\section*{Geometric stretching of lamellae at a sharp bend}

When equally spaced lines of period $L_0$ turn by an angle $\varphi$, the spacing of their corners along the bisector is $L_0/\cos(\varphi/2)$. A lamellar diblock copolymer that follows the lines has this larger spacing as its period at the apex of the turn. The derivation below obtains the spacing from plane geometry and the energy of a chain at the apex from the strong-segregation free energy.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The lamellae stand upright in a film of uniform thickness, so the pattern is described in the plane of the film. One period $P$ contains one A domain and one B domain, and therefore two A--B interfaces.
\item The angle $\varphi$ is the change of direction of a line. A straight line has $\varphi=0$, and the interior angle of a corner is $\pi-\varphi$. The range is $0\le\varphi<\pi$, and $\alpha=\varphi/2$.
\item Successive lines are copies of one another, shifted along the bisector. On the straight legs their perpendicular spacing is $L_0$, the period that minimises the free energy of the bulk lamellar phase.
\item The guide has a sharp corner, while the copolymer interfaces round it off as smooth curves, symmetric about the bisector. A chain has the free energy of a chain in a flat lamellar phase with the local period. No separate term for the curvature of the interface is included.
\item The melt is incompressible, and each chain has volume $V$. The chains are Gaussian and strongly segregated: the interfacial tension $\gamma$ does not depend on $P$, and the elastic free energy is the minimum stretching energy compatible with uniform filling. Each block stays between its interface and the midplane of its domain.
\end{enumerate}

\subsection*{Step 1: spacing along the bisector}

Let the $y$ axis lie along the bisector, with the corner of line number $n$ at $(0,nS)$. The two legs make equal angles with the $x$ axis, and the direction changes by $2\alpha$ at the corner. Line $n$ is therefore
\begin{equation}
y=nS-|x|\tan\alpha .
\end{equation}
On the right-hand leg a unit normal is $(\sin\alpha,\cos\alpha)$. The shift from one line to the next is $(0,S)$. Its projection on the normal is the perpendicular spacing of the legs, $S\cos\alpha$. The left-hand leg gives the same value by symmetry. Setting it equal to $L_0$ gives
\begin{equation}
S=\frac{L_0}{\cos(\varphi/2)},\qquad
\lambda\equiv\frac{S}{L_0}=\frac{1}{\cos(\varphi/2)} .
\label{eq:spacing}
\end{equation}

\subsection*{Step 2: the local period in a rounded corner}

Now replace each corner by a smooth curve, $y=nS+f(x)$, where $f$ joins the straight legs. The function
\begin{equation}
\psi(x,y)=\frac{y-f(x)}{S}
\end{equation}
increases by one from each line to the next. The local period is defined as the inverse of its gradient,
\begin{equation}
P=\frac{1}{|\nabla\psi|}=\frac{S}{\sqrt{1+f'(x)^2}}=S\cos\theta ,
\label{eq:local}
\end{equation}
where $\theta$ is the angle between the tangent and the $x$ axis, so that $|f'|=|\tan\theta|$. On the legs $|\theta|=\alpha$ and $P=S\cos\alpha=L_0$, as required. At the apex, symmetry and smoothness give $f'(0)=0$. There $P=S$, and the bisector is normal to the interfaces. The spacing in Eq.~\eqref{eq:spacing} is thus the lamellar period at the apex, and $\lambda$ is the local dilation.

\subsection*{Step 3: interfacial energy of a chain}

Consider a flat lamellar phase of period $P$. A column of unit cross-section and length $P$ has volume $P$, contains $P/V$ chains and crosses two interfaces. The interfacial area per chain is $2(V/P)$, and the interfacial energy per chain is
\begin{equation}
F_{\mathrm{int}}=\frac{B}{P},\qquad B=2\gamma V .
\label{eq:int}
\end{equation}

\subsection*{Step 4: stretching energy of a chain}

Let block $j$ ($j=\mathrm{A},\mathrm{B}$) have volume fraction $f_j$, $N_j$ segments and statistical segment length $b_j$. Its domain has width $f_jP$, so the block fills a layer of thickness $h_j=f_jP/2$ next to the interface. Let $s$ run from 0 at the junction to 1 at the free end, and write the height above the interface as $h_j\zeta(s)$, with $\zeta(0)=0$ and $0\le\zeta\le1$. The Gaussian stretching energy of one block is
\begin{equation}
E_j=\frac{3}{2}\,\frac{k_BT\,h_j^2}{N_jb_j^2}\int_0^1\zeta'(s)^2\,ds .
\end{equation}
Uniform filling requires the segments to be spread evenly over the layer. With angle brackets for the average over chains,
\begin{equation}
\int_0^1\big\langle\delta\big(x-\zeta(s)\big)\big\rangle\,ds=1
\qquad(0<x<1).
\label{eq:fill}
\end{equation}
This condition does not contain $P$. The smallest average of $\int\zeta'^2ds$ is therefore a pure number $c$, which can be found as follows.

\paragraph{Lower bound.} Wirtinger's inequality for functions with $\zeta(0)=0$ and a free value at $s=1$ reads
\begin{equation}
\int_0^1\zeta'^2\,ds\ \ge\ \frac{\pi^2}{4}\int_0^1\zeta^2\,ds .
\end{equation}
Multiplying Eq.~\eqref{eq:fill} by $x^2$ and integrating over $x$ gives $\langle\int\zeta^2ds\rangle=\int_0^1x^2dx=1/3$. Hence $c\ge\pi^2/12$.

\paragraph{The bound is reached.} Take the paths $\zeta(s)=\zeta_0\sin(\pi s/2)$, which satisfy Wirtinger's inequality with the equality sign. Let the end heights $\zeta_0$ have the normalised distribution $w(\zeta_0)=\zeta_0/\sqrt{1-\zeta_0^2}$ on $0<\zeta_0<1$. A path with $\zeta_0>x$ passes height $x$ once, with slope $(\pi/2)\sqrt{\zeta_0^2-x^2}$. The left side of Eq.~\eqref{eq:fill} becomes
\begin{equation}
\frac{2}{\pi}\int_x^1\frac{\zeta_0\,d\zeta_0}{\sqrt{1-\zeta_0^2}\,\sqrt{\zeta_0^2-x^2}}
=\frac{2}{\pi}\int_0^{\pi/2}du=1 ,
\end{equation}
where the substitution is $\zeta_0^2=x^2+(1-x^2)\sin^2u$. The filling condition holds, so $c=\pi^2/12$.

The filling conditions of the two blocks are separate, and their energies add. Inserting $h_j=f_jP/2$ and summing gives
\begin{equation}
F_{\mathrm{str}}=AP^2,\qquad
A=\frac{\pi^2k_BT}{32}\sum_{j=\mathrm{A},\mathrm{B}}\frac{f_j^2}{N_jb_j^2} .
\label{eq:str}
\end{equation}
For a given copolymer at a given temperature, $A$ does not depend on the period.

\subsection*{Step 5: energy relative to the bulk}

The free energy per chain is the sum of Eqs.~\eqref{eq:int} and \eqref{eq:str},
\begin{equation}
F(P)=AP^2+\frac{B}{P} .
\end{equation}
Its derivative is $2AP-B/P^2$, and its second derivative, $2(A+B/P^3)$, is positive. The minimum therefore lies at
\begin{equation}
L_0^3=\frac{1}{2}\,\frac{B}{A} .
\end{equation}
Substituting $B=2AL_0^3$ gives a stretching energy $AL_0^2$ and an interfacial energy $2AL_0^2$ in the bulk. The bulk total is
\begin{equation}
F_0=3AL_0^2=\frac{3}{2}\,\frac{B}{L_0}=\frac{3\gamma V}{L_0} .
\label{eq:bulk}
\end{equation}
For a period $P=\ell L_0$, division by $F_0$ leaves
\begin{equation}
\frac{F(\ell L_0)}{F_0}=g(\ell)=\frac{1}{3}\left(\ell^2+\frac{2}{\ell}\right) .
\label{eq:g}
\end{equation}
The coefficients $A$ and $B$ have dropped out. At the apex $\ell=\lambda$, and Eq.~\eqref{eq:spacing} gives
\begin{equation}
\frac{F_{\mathrm{apex}}}{F_0}
=\frac{1}{3}\left[\frac{1}{\cos^2(\varphi/2)}+2\cos(\varphi/2)\right] .
\label{eq:apex}
\end{equation}

\subsection*{Consequences for the shape of the cost}

\paragraph{The apex carries the highest energy per chain.} The derivative $g'(\ell)=\tfrac23(\ell-\ell^{-2})$ is positive for $\ell>1$. If the tangent turns steadily from one leg to the other, $|\theta|\le\alpha$ throughout the bend, and Eq.~\eqref{eq:local} puts the local period between $L_0$ and $S$. The energy per chain then rises from $F_0$ on the legs to the value in Eq.~\eqref{eq:apex} at the apex.

\paragraph{Small turns.} With $\alpha=\varphi/2$, the expansions $\cos^{-2}\alpha=1+\alpha^2+\tfrac23\alpha^4+\dots$ and $2\cos\alpha=2-\alpha^2+\tfrac1{12}\alpha^4-\dots$ give
\begin{equation}
\frac{F_{\mathrm{apex}}}{F_0}-1=\frac{\varphi^4}{64}+O(\varphi^6),
\end{equation}
with $\varphi$ in radians. The quadratic terms cancel because the dilation itself begins at order $\varphi^2$ and the bulk period is a minimum of the free energy. To leading order, halving a small turning angle reduces the excess energy per chain at the apex by a factor of 16.

\paragraph{Average over a circular bend.} Let the rounded part of each line be an arc of radius $R$. Then $x=R\sin\theta$, with $-\alpha\le\theta\le\alpha$. Between successive lines, a strip of width $dx$ has area $S\,dx$. The film is incompressible and uniformly thick, so the number of chains in the strip is proportional to $dx=R\cos\theta\,d\theta$. The local dilation is $\cos\theta/\cos\alpha$, and the mean energy per chain in the bend is
\begin{align}
\frac{\langle F\rangle}{F_0}
&=\frac{1}{2\sin\alpha}\int_{-\alpha}^{\alpha}
g\!\left(\frac{\cos\theta}{\cos\alpha}\right)\cos\theta\,d\theta \nonumber\\
&=\frac13\left[\frac{1-\tfrac13\sin^2\alpha}{\cos^2\alpha}
+2\alpha\cot\alpha\right].
\label{eq:mean}
\end{align}
The second line uses $\int_{-\alpha}^{\alpha}\cos^3\theta\,d\theta=2\sin\alpha-\tfrac23\sin^3\alpha$ for the stretching term. In the interfacial term the factors $\cos\theta$ cancel, leaving an integral of length $2\alpha$. The radius drops out of the mean, while the number of chains in the bend grows in proportion to $R$.

The energy per chain stays close to its bulk value for small turns and climbs steeply for large ones, with the apex always above the mean over the bend. The curves show Eqs.~\eqref{eq:apex} and \eqref{eq:mean} against the turning angle $\varphi$. Both ratios depend on $\varphi$ alone, so no property of the copolymer has to be fixed.

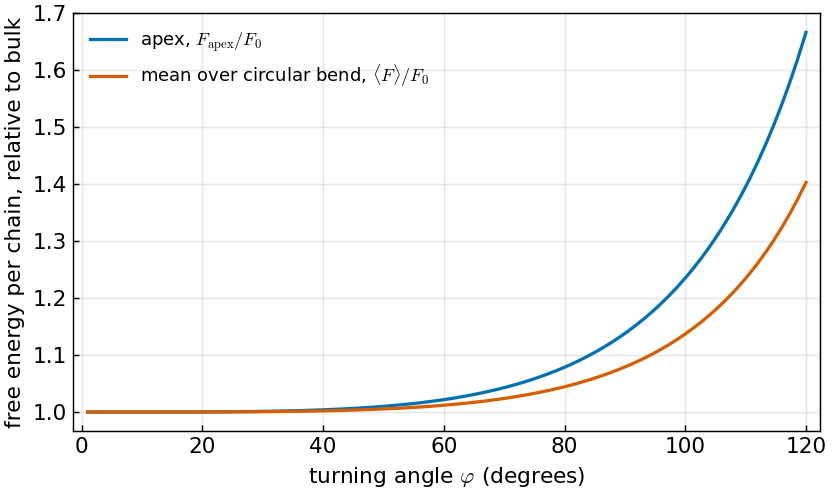

\subsection*{Numerical illustration: a right-angle bend}

Take a model of PS-\textit{b}-PMMA lines with a period $L_0=28$ nm, turning by $\varphi=90^\circ$. Equation~\eqref{eq:spacing} gives
\begin{equation}
\lambda=1.414,\qquad S=39.6\ \mathrm{nm}.
\end{equation}
The period at the apex exceeds that on the legs by 11.6 nm. Equation~\eqref{eq:apex} then gives
\begin{equation}
\frac{F_{\mathrm{apex}}}{F_0}=1.138.
\end{equation}
A chain at the apex thus has 1.14 times the bulk free energy. For a circular rounding, Eq.~\eqref{eq:mean} gives a mean ratio of 1.079 over the bend.

To express the excess as an energy, assume an interfacial tension $\gamma=10$ meV/nm$^2$, a chain volume $V=80$ nm$^3$ and a temperature $T=500$ K. The given period then fixes $A$ through $AL_0^3=\gamma V$. The energies per chain in this model are:

\begin{center}
\begin{tabular}{lcc}
\hline
Contribution & Legs (meV) & Apex (meV)\\
\hline
Stretching, $AP^2$ & 28.6 & 57.1\\
Interface, $B/P$ & 57.1 & 40.4\\
Total, $F$ & 85.7 & 97.5\\
\hline
\end{tabular}
\end{center}

The stretching energy doubles, while the interfacial energy is multiplied by 0.707. The net excess at the apex is 11.8 meV per chain, or 0.275 $k_BT$.